Share of dissolved oxygen that enters a Czochralski silicon crystal

A silicon melt in a silica crucible takes up oxygen from the crucible wall. The oxygen leaves the melt by two exits: the growing crystal, and the free melt surface, where it escapes as SiO gas. This page derives how the outflow divides between the two exits, and how that division relates to the oxygen the crucible supplies.

RESULT

Of the oxygen leaving the melt, the crystal receives the share

f = k v Aₓ / (k v Aₓ + kₛ Aₛ)

and the fraction 1 − f leaves as SiO. Here v is the growth speed, Aₓ the cross-section of the crystal, Aₛ the area of the free melt surface, k the effective segregation coefficient and kₛ the transfer coefficient for evaporation.

If the oxygen concentration and the volume of the melt are both constant, f is also the fraction of the current crucible supply that enters the crystal. If the concentration is constant but the melt is used up without refilling, the crystal's uptake divided by the current crucible supply is instead

φ = k v Aₓ / [kₛ Aₛ + (k − r) v Aₓ]

where r is the density of the solid divided by the density of the melt.

CONVENTIONS

Concentrations are numbers of oxygen atoms per unit volume. The bulk melt has concentration C and the crystal has concentration Cₓ. Rates written Φ or P are numbers of oxygen atoms per unit time. All rates are counted positive in the direction named.

Two segregation coefficients appear:

- k₀ is Cₓ divided by the melt concentration directly at the interface.
- k is Cₓ divided by the bulk concentration C.

PREMISES

1. The melt is well mixed outside thin layers at its boundaries. The oxygen content of the melt is taken as C V, where V is the melt volume.

2. The crystal has constant diameter and a flat interface at a fixed height. The growth speed then equals the pull speed v.

3. Next to the interface lies a layer of thickness δₓ. In it, oxygen moves by diffusion, with coefficient D, and with the melt flowing straight towards the interface. The concentration profile in the layer is steady. Diffusion in the solid is left out.

4. Below the free surface lies a layer of thickness δₛ, crossed by diffusion alone with the same D. At the surface, oxygen leaves as SiO at a rate per area kₑ Cᵢ, where Cᵢ is the concentration at the surface. The purge gas removes the SiO, so none returns.

5. The crucible is the sole source of oxygen. Any silicon fed to the melt is free of oxygen.

6. The melt volume changes through crystallization and feeding. The silicon gained from the dissolving wall and the silicon lost in SiO are left out of the volume balance.

7. The crucible wall is vertical at the melt level and the surface is a flat ring around the crystal. Aₛ therefore stays constant as the melt level moves relative to the crucible.

STEP 1: WHAT THE CRYSTAL TAKES

In a time dt the crystal gains the volume v Aₓ dt, which contains Cₓ v Aₓ dt oxygen atoms. With Cₓ = k C, the uptake rate is

Φₓ = k v Aₓ C   (1)

It remains to express k through k₀ and the layer at the interface.

Let z be the distance from the interface into the melt, and c(z) the concentration in the layer. Mass conservation at the interface requires that the melt arrive with a speed u satisfying

(melt density) × u = (solid density) × v, so u = r v

The melt carries oxygen towards the interface at the rate u c per area. Diffusion runs down the concentration gradient, and its contribution towards the interface is D dc/dz. In the steady profile the sum is the same at every z, and it equals what the crystal carries away:

u c + D dc/dz = v Cₓ   (2)

Divide by D and multiply by exp(uz/D). The left side becomes a single derivative:

d/dz [c exp(uz/D)] = (v Cₓ/D) exp(uz/D)

Integrate from z = 0, where c = Cₓ/k₀, to z = δₓ, where c = C. With the abbreviation Δ = u δₓ/D = r v δₓ/D this gives

C exp(Δ) − Cₓ/k₀ = (v Cₓ/u) [exp(Δ) − 1] = (Cₓ/r) [exp(Δ) − 1]

Multiply by exp(−Δ) and collect terms:

C = Cₓ [1/r + (1/k₀ − 1/r) exp(−Δ)]

Since k = Cₓ/C, inverting the bracket yields

k = r k₀ / [k₀ + (r − k₀) exp(−Δ)]   (3)

Two limits show what the layer does. For Δ = 0 the layer has no effect and k = k₀. For Δ → ∞ the exponential vanishes and k → r: the crystal then incorporates the oxygen that the arriving melt carries, and the factor r accounts for the change of volume on freezing. If k₀ = r, equation (3) gives k = k₀ for every Δ.

The coefficient that belongs in (1) is thus k, because C is the bulk concentration. It may be replaced by k₀ when Δ = 0 or k₀ = r.

STEP 2: WHAT THE FREE SURFACE TAKES

An oxygen atom on its way to the gas first crosses the layer below the surface and then leaves as SiO. In the steady state no oxygen accumulates in the layer, so both steps run at the same rate per area, j:

j = D (C − Cᵢ)/δₛ and j = kₑ Cᵢ

The first relation gives C − Cᵢ = j δₛ/D, the second gives Cᵢ = j/kₑ. Adding them eliminates the unknown surface concentration:

C = j (δₛ/D + 1/kₑ)

Hence j = kₛ C with

kₛ = 1 / (δₛ/D + 1/kₑ)   (4)

The two resistances, δₛ/D and 1/kₑ, add like resistors in series. Each SiO molecule carries one oxygen atom, so the loss rate of oxygen atoms equals the rate at which SiO molecules leave:

Φₛ = kₛ Aₛ C   (5)

STEP 3: THE DIVISION BETWEEN THE EXITS

Both outflows are proportional to the same C. It is convenient to write

Qₓ = k v Aₓ and Qₛ = kₛ Aₛ

Each Q is a volume per time: the volume of bulk melt whose oxygen content leaves through that exit per unit time. Then Φₓ = Qₓ C and Φₛ = Qₛ C, and the crystal's share of the outflow is

f = Φₓ/(Φₓ + Φₛ) = Qₓ/(Qₓ + Qₛ)   (6)

This is the stated result. C has cancelled, so (6) holds at each moment even while C changes, provided the boundary layers follow that change in a steady manner. The law by which the wall dissolves has not been used. At fixed coefficients and areas, a faster-dissolving crucible raises both outflows by the same factor and leaves f unchanged.

A drain calculation confirms the meaning of f. Suppose the supply from the wall is switched off at t = 0, when the concentration is C₀, while V is held constant by feeding. The balance V dC/dt = −(Qₓ + Qₛ) C has the solution

C(t) = C₀ exp[−(Qₓ + Qₛ) t/V]

The total amount reaching the crystal is

∫₀^∞ Qₓ C(t) dt = [Qₓ/(Qₓ + Qₛ)] C₀ V = f C₀ V

Of the C₀ V atoms dissolved at the start, the fraction f ends in the crystal.

STEP 4: CRUCIBLE SUPPLY AT CONSTANT MELT VOLUME

Let P be the net rate at which the wall supplies oxygen. Conservation of oxygen in the melt reads

d(C V)/dt = P − (Qₓ + Qₛ) C   (7)

Consider first a melt whose volume is held constant by feeding. For a definite example of the supply, let the wall obey P = G (Cₑ − C), where Cₑ is the concentration in equilibrium with the wall and G is the wall area times a transfer coefficient. With constant V, (7) becomes

V dC/dt = G Cₑ − (G + Qₛ + Qₓ) C

Setting the left side to zero gives the steady concentration

C∞ = G Cₑ/(G + Qₛ + Qₓ)

and the full solution from a starting value C₀ is

C(t) = C∞ + (C₀ − C∞) exp(−t/τ), with τ = V/(G + Qₛ + Qₓ)

Since τ is positive, the melt approaches the steady state from any starting concentration. There d(C V)/dt = 0, and (7) gives P = (Qₓ + Qₛ) C∞. Therefore

Φₓ/P = Qₓ/(Qₓ + Qₛ) = f   (8)

In this case the fraction of the crucible supply taken by the crystal is f, and the remainder of the supply leaves as SiO.

STEP 5: CRUCIBLE SUPPLY WHEN THE MELT IS USED UP

Without feeding, the melt loses the volume that freezes. A solid volume v Aₓ dt is made from the melt volume r v Aₓ dt, so

dV/dt = −r v Aₓ

Take C to be constant in time. The oxygen content still falls, because V falls:

d(C V)/dt = −r v Aₓ C

Insert this in (7) and solve for the supply:

P = (Qₓ + Qₛ) C − r v Aₓ C = [kₛ Aₛ + (k − r) v Aₓ] C   (9)

The supply needed to keep C constant is smaller than the outflow. The shrinking melt releases part of its stored oxygen, and this covers the difference. Dividing (1) by (9) gives

φ = Φₓ/P = k v Aₓ / [kₛ Aₛ + (k − r) v Aₓ]   (10)

This applies when the bracket is positive, so that the wall is a net source. To relate φ to f, divide the numerator and denominator of (10) by Qₓ + Qₛ and use v Aₓ = Qₓ/k:

φ = f / (1 − r f/k)   (11)

The denominator of (11) lies between 0 and 1 when P is positive, so φ is larger than f. This does not mean that the crystal has become the more favoured exit. The outflow still divides according to f; the ratio φ compares the crystal's uptake with a supply that is smaller than the total outflow.

The distinction disappears from the bookkeeping when stored oxygen is counted. Over a time interval in which f is constant, let the wall supply Nₚ atoms, let the melt hold N₁ atoms at the start and N₂ at the end, and let the crystal take Nₓ. Conservation makes the total outflow Nₚ + N₁ − N₂. Integrating Φₓ = f (Φₓ + Φₛ) over the interval gives

Nₓ = f (Nₚ + N₁ − N₂)   (12)

Since N₂ is not negative, the crystal receives at most the fraction f of all the oxygen available in the interval, Nₚ + N₁. This holds whether or not C is constant.

STEP 6: FORM FOR A ROUND CRYSTAL AND CRUCIBLE

Let the crystal have diameter a and the crucible inner diameter b. Then

Aₓ = π a²/4 and Aₛ = π (b² − a²)/4

The free surface is the ring outside the crystal, so the crystal's cross-section has been subtracted. Inserting the areas in (6) and forming the ratio of the two shares gives

f/(1 − f) = Qₓ/Qₛ = (k v/kₛ) a²/(b² − a²)   (13)

This form separates the two influences. The factor k v/kₛ compares transport per area at the two exits, and the second factor compares their areas. With k, kₛ and the diameters fixed, doubling the pull speed doubles the ratio f/(1 − f). If the layer thickness δₓ is fixed instead, k must be recalculated from (3), because Δ contains v.

NUMERICAL ILLUSTRATION

A crystal of diameter a = 200 mm is pulled at v = 1 mm/min. The other inputs are assumed parameters of a model system:

- crucible inner diameter b = 600 mm
- segregation coefficient at the interface k₀ = 1
- density ratio r = 0.9
- diffusion coefficient of oxygen in the melt D = 5 × 10⁻⁸ m²/s
- layer thickness at the crystal δₓ = 0.2 mm
- layer thickness at the free surface δₛ = 1 mm
- surface coefficient kₑ = 2 × 10⁻⁴ m/s

The layer at the interface has Δ = 0.0600, and (3) gives k = 0.994. Equation (4) gives kₛ = 4.00 × 10⁻⁵ m/s. The areas are Aₓ = 314 cm² and Aₛ = 2510 cm².

The volumes cleared of oxygen per unit time follow as

Qₓ = k v Aₓ = 0.520 cm³/s
Qₛ = kₛ Aₛ = 10.1 cm³/s

Equation (6) then gives

f = 4.92 %

In this model the crystal receives 4.92 % of the oxygen leaving the melt, and 95.1 % leaves as SiO. With oxygen-free feeding at constant melt volume and concentration, these are also the shares of the crucible supply. Without feeding, but with the same constant concentration, (10) gives an uptake equal to φ = 5.15 % of the current crucible supply.

The plot below shows f and φ against the crystal diameter a, with the crucible diameter held at 600 mm, the pull speed at 1 mm/min and the other inputs as listed above. Both rise with a, because a wider crystal has a larger cross-section and leaves less free surface. The curves lie close together for thin crystals and separate for wide ones, where the oxygen released by the shrinking melt covers a larger part of the outflow.

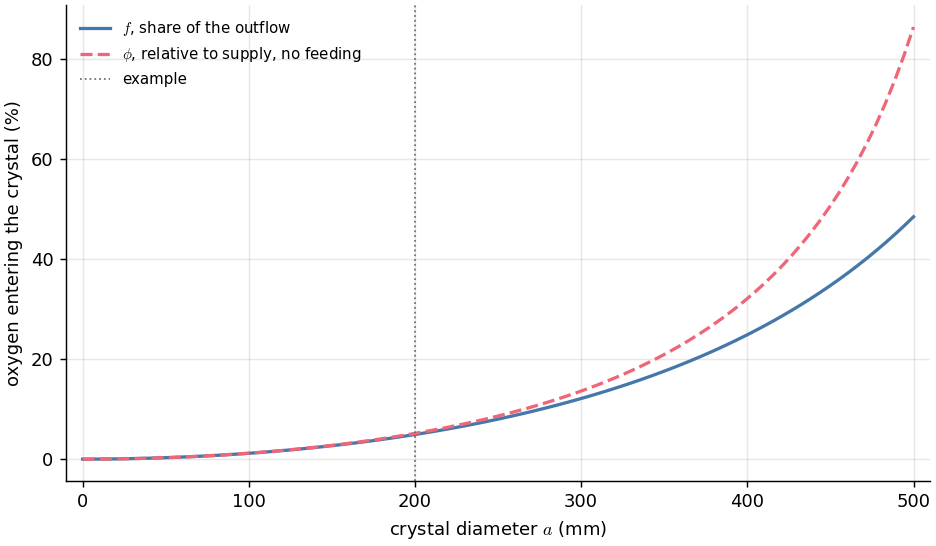

